First-order edge correction for a short duct

A duct through a thin plate returns some of the molecules that enter it, because they strike its side wall. For diffuse reflection, the first-order loss depends on the perimeter, area and length of the duct. The derivation below also gives a lower and an upper bound on the transmission.

1. Premises and conventions

The duct is straight and has length L along the z axis. Its entrance is the plane z = 0 and its exit the plane z = L, both perpendicular to the axis. The cross-section is a fixed, bounded, convex region of area A > 0. Its boundary has perimeter P and is smooth except at a finite number of corners. A wall point is labelled by its arc length s along the perimeter and its depth z.

The gas obeys four premises.

(a) Molecules arrive uniformly over the entrance from an isotropic gas. The number arriving per unit area and time is J, and the number per unit area, time and solid angle is J cos θ/π, where θ is the angle from the axis.

(b) Molecules move in straight lines between wall collisions and do not collide with each other.

(c) A molecule that strikes the wall leaves from the same point, with probability cos ψ dΩ/π for the solid angle dΩ. Here ψ is the angle from the inward wall normal. The law does not depend on the direction of arrival, and the wall retains no molecules.

(d) A molecule that leaves through either end is counted as finished.

The transmission probability W is the probability that a molecule which has entered at z = 0 leaves at z = L. The result to be proved is

W = 1 − ¼PL/A + o(L),  (1)

where o(L) denotes a term whose ratio to L tends to zero as L → 0 with the cross-section fixed.

2. Where entering molecules first strike the wall

Consider an entrance element dS and a wall element dσ = ds dz separated by a distance r. Because the section is convex, the duct is convex too, and the straight segment between the elements stays inside it. The rate of direct flights from dS to dσ is

(J cos θ/π) dS (cos ψ dσ/r²) = J dσ (cos ψ/π)(cos θ dS/r²).

The last bracket is the solid angle dΩ of dS seen from dσ. Integration over the entrance gives the first-strike rate J f(s,z) dσ, where

f(s,z) = (1/π) ∫ cos ψ dΩ over directions from the wall point to the entrance.

By premise (c), f is also the probability that a molecule leaving this wall point flies directly to the entrance. The total entering rate is JA, so an entering molecule has probability f(s,z) ds dz/A of making its first wall collision in ds dz.

To evaluate f, describe a direction from the wall point by two angles. The angle φ, between −π/2 and π/2, is measured in the cross-section from the inward normal. The angle β is the elevation out of the cross-section toward the entrance. Then

cos ψ = cos β cos φ,  dΩ = cos β dβ dφ.

Let ℓ(s,φ) be the length of the chord of the cross-section that starts at s in direction φ. A molecule reaches the entrance plane after a transverse distance z cot β. It arrives there before meeting the wall if z cot β < ℓ, that is, if tan β > z/ℓ. With x = z/ℓ,

∫ cos²β dβ from arctan x to π/2 = ½[π/2 − G(x)],

G(x) = arctan x + x/(1 + x²).

Since ∫ cos φ dφ from −π/2 to π/2 equals 2, it follows that

f(s,z) = ½ − δ(s,z),  (2)

δ(s,z) = (1/2π) ∫ cos φ G(z/ℓ(s,φ)) dφ from −π/2 to π/2.

The derivative G′(x) = 2/(1 + x²)² is positive, G(0) = 0, and G(x) → π/2 as x → ∞. Hence 0 ≤ δ ≤ ½, and δ does not decrease as z increases.

3. What happens after the first collision

Let u(s,z) be the probability that a molecule leaving the wall at (s,z) finally leaves through the exit, after any number of further collisions.

First, the molecule leaves the duct with probability one. The section contains a disc of some radius ρ > 0. Take the concentric disc of radius ρ/2, and let D be the diameter of the section. From any smooth boundary point, the directions toward the smaller disc have chords of length at least ρ/2. They also satisfy cos φ ≥ ½ρ/D, since every point of the smaller disc lies at least ρ/2 from the tangent line. These directions fill an angular range of at least 2 arcsin(½ρ/D). Their contribution to f(s,L) therefore has a positive lower bound ε that does not depend on s. Because f does not increase with depth, f(s,z) ≥ ε throughout the duct. The probability of remaining inside after n successive departures from the wall is at most (1 − ε)ⁿ, which tends to zero.

Next, reflect the duct in its middle plane, z → L − z. The duct maps onto itself, entrance and exit change places, and the cosine law is unchanged because the wall normal has no axial component. The probability of leaving through the entrance from depth z thus equals u(s,L − z). Since the molecule leaves through one end or the other,

u(s,z) + u(s,L − z) = 1.

Integration over z gives

∫ u(s,z) dz = ∫ [1 − u(s,z)] dz = L/2, both from 0 to L.  (3)

This relation includes all repeated wall collisions.

4. The transmission balance

Let W₀ be the probability that an entering molecule crosses the duct without touching the wall. In the following double integrals, s covers the perimeter and z runs from 0 to L. An entering molecule either crosses directly or has a first wall collision, so

1 = W₀ + (1/A) ∬ f ds dz.  (4)

Successful molecules either cross directly or reach the exit after a first collision:

W = W₀ + (1/A) ∬ f u ds dz.  (5)

Subtracting (5) from (4) gives

1 − W = (1/A) ∬ f (1 − u) ds dz.

Insert f = ½ − δ. By (3), the constant part contributes (1/A)(½)(P)(L/2), so

1 − W = ¼PL/A − ρ_L,  (6)

ρ_L = (1/A) ∬ δ (1 − u) ds dz.

It remains to show that ρ_L is o(L). Since 0 ≤ 1 − u ≤ 1 and δ(s,z) ≤ δ(s,L),

0 ≤ ρ_L/L ≤ (1/A) ∫ δ(s,L) ds.  (7)

At a smooth boundary point, each direction with |φ| < π/2 points strictly inward from the tangent. It enters the convex section, so ℓ(s,φ) > 0 and G(L/ℓ) → 0 as L → 0. The corners form a set of zero length. The integrand cos φ G(L/ℓ) is bounded by π/2 on a finite range of s and φ. The dominated convergence theorem therefore makes the right side of (7) tend to zero. Equation (6) becomes

W = 1 − ¼PL/A + o(L),

which proves (1).

The factor ¼ has two parts. By (2) and (4), the probability of a first wall collision is ½PL/A + o(L). By (3), (5) and the limit δ → 0, half of this leading probability belongs to molecules that finally return through the entrance.

For a circular hole of radius a, P = 2πa and A = πa². Thus P/A = 2/a and

W = 1 − ½L/a + o(L).

5. Bounds at finite length

Write η = ¼PL/A. Equation (6) and ρ_L ≥ 0 give W ≥ 1 − η. For an upper bound, use 1 − u ≤ 1, followed by (2) and (4):

ρ_L ≤ (1/A) ∬ δ ds dz = ½PL/A − (1 − W₀) = 2η − 1 + W₀.

Together with (6), this yields

1 − η ≤ W ≤ W₀ + η.  (8)

Both bounds hold at any finite L under the stated premises.

For a rectangular slot with sides w and b, W₀ reduces to a single integral. Let α be the azimuth of the flight direction about the axis, and set X = tan θ cos α and Y = tan θ sin α. While crossing the length L, the molecule moves sideways by LX and LY. The Jacobian gives

cos θ dΩ/π = dX dY/[π(1 + X² + Y²)²].

Set M = w/L and N = b/L. For |X| < M and |Y| < N, the fraction of entrance positions from which the flight reaches the exit is (1 − |X|/M)(1 − |Y|/N); for other displacements it is zero. By symmetry in the signs of X and Y,

W₀ = (4/π) ∫ dX ∫ dY (1 − X/M)(1 − Y/N)/(1 + X² + Y²)²,

with X from 0 to M and Y from 0 to N. Put q² = 1 + X², with q > 0. The two parts of the inner integral are

∫ dY/(q² + Y²)² = N/[2q²(q² + N²)] + arctan(N/q)/(2q³),

(1/N) ∫ Y dY/(q² + Y²)² = N/[2q²(q² + N²)],

both from 0 to N. Their difference is arctan(N/q)/(2q³). With X = tan χ, one has q = 1/cos χ and dX = dχ/cos²χ, so

W₀ = (2/π) ∫ (1 − tan χ/M) cos χ arctan(N cos χ) dχ from 0 to arctan M.  (9)

6. Numerical illustration: argon through a slot in a shield

A shield of thickness L = 0.1 mm has a rectangular slot with sides w = 2 mm and b = 20 mm. Argon of molecular mass m = 39.95 amu stands on one side at T = 300 K and p = 0.01 Pa. The other side is taken as evacuated, and the slot wall is taken to obey premise (c).

For an assumed hard-sphere diameter d = 0.4 nm, the mean free path of the model gas is

λ = k_B T/(√2 π d² p) = 0.583 m.

This is more than ten times the longer side of the slot. The calculation adopts premise (b) and leaves out collisions between molecules.

The geometry gives

A = wb = 40 mm²,

P = 2(w + b) = 44 mm,

η = ¼PL/A = 0.0275.

The first-order transmission probability is therefore

W ≈ 1 − η = 0.9725.

Equation (9) gives W₀ = 0.9469. By (8), the transmission probability of the model slot lies between 0.9725 and 0.9744, with these limits rounded to four decimals.

The transmission probability W lies between the two curves, which show the bounds (8) against the shield thickness L for fixed slot sides w = 2 mm and b = 20 mm. The lower curve is also the first-order result. The bounds close up as the shield becomes thinner and move apart as it becomes thicker, so the first-order result is pinned down most tightly for thin shields.

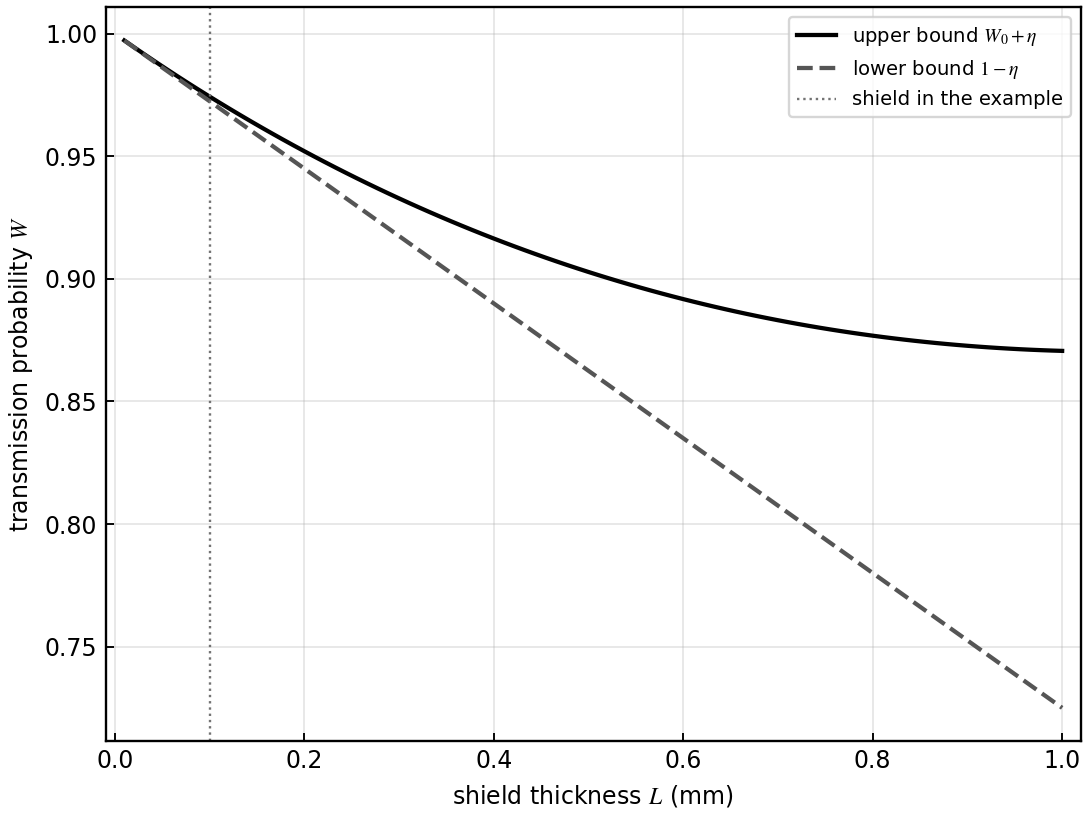

For an ideal gas with a Maxwell velocity distribution, the arrival rate per unit area is

J = p/√(2πm k_B T) = 2.41 × 10²⁰ m⁻² s⁻¹.

A slot of zero thickness would pass JA = 9.627 × 10¹⁵ molecules per second. With the first-order edge correction, the rate is

JA(1 − η) = 9.362 × 10¹⁵ molecules per second.

The corresponding conductance, defined as the molecular rate divided by the upstream number density p/(k_B T), is

C = A(1 − η)√[k_B T/(2πm)] = 3878 cm³/s.

To first order, the finite thickness of the shield lowers the argon flow through this slot by 2.75 percent.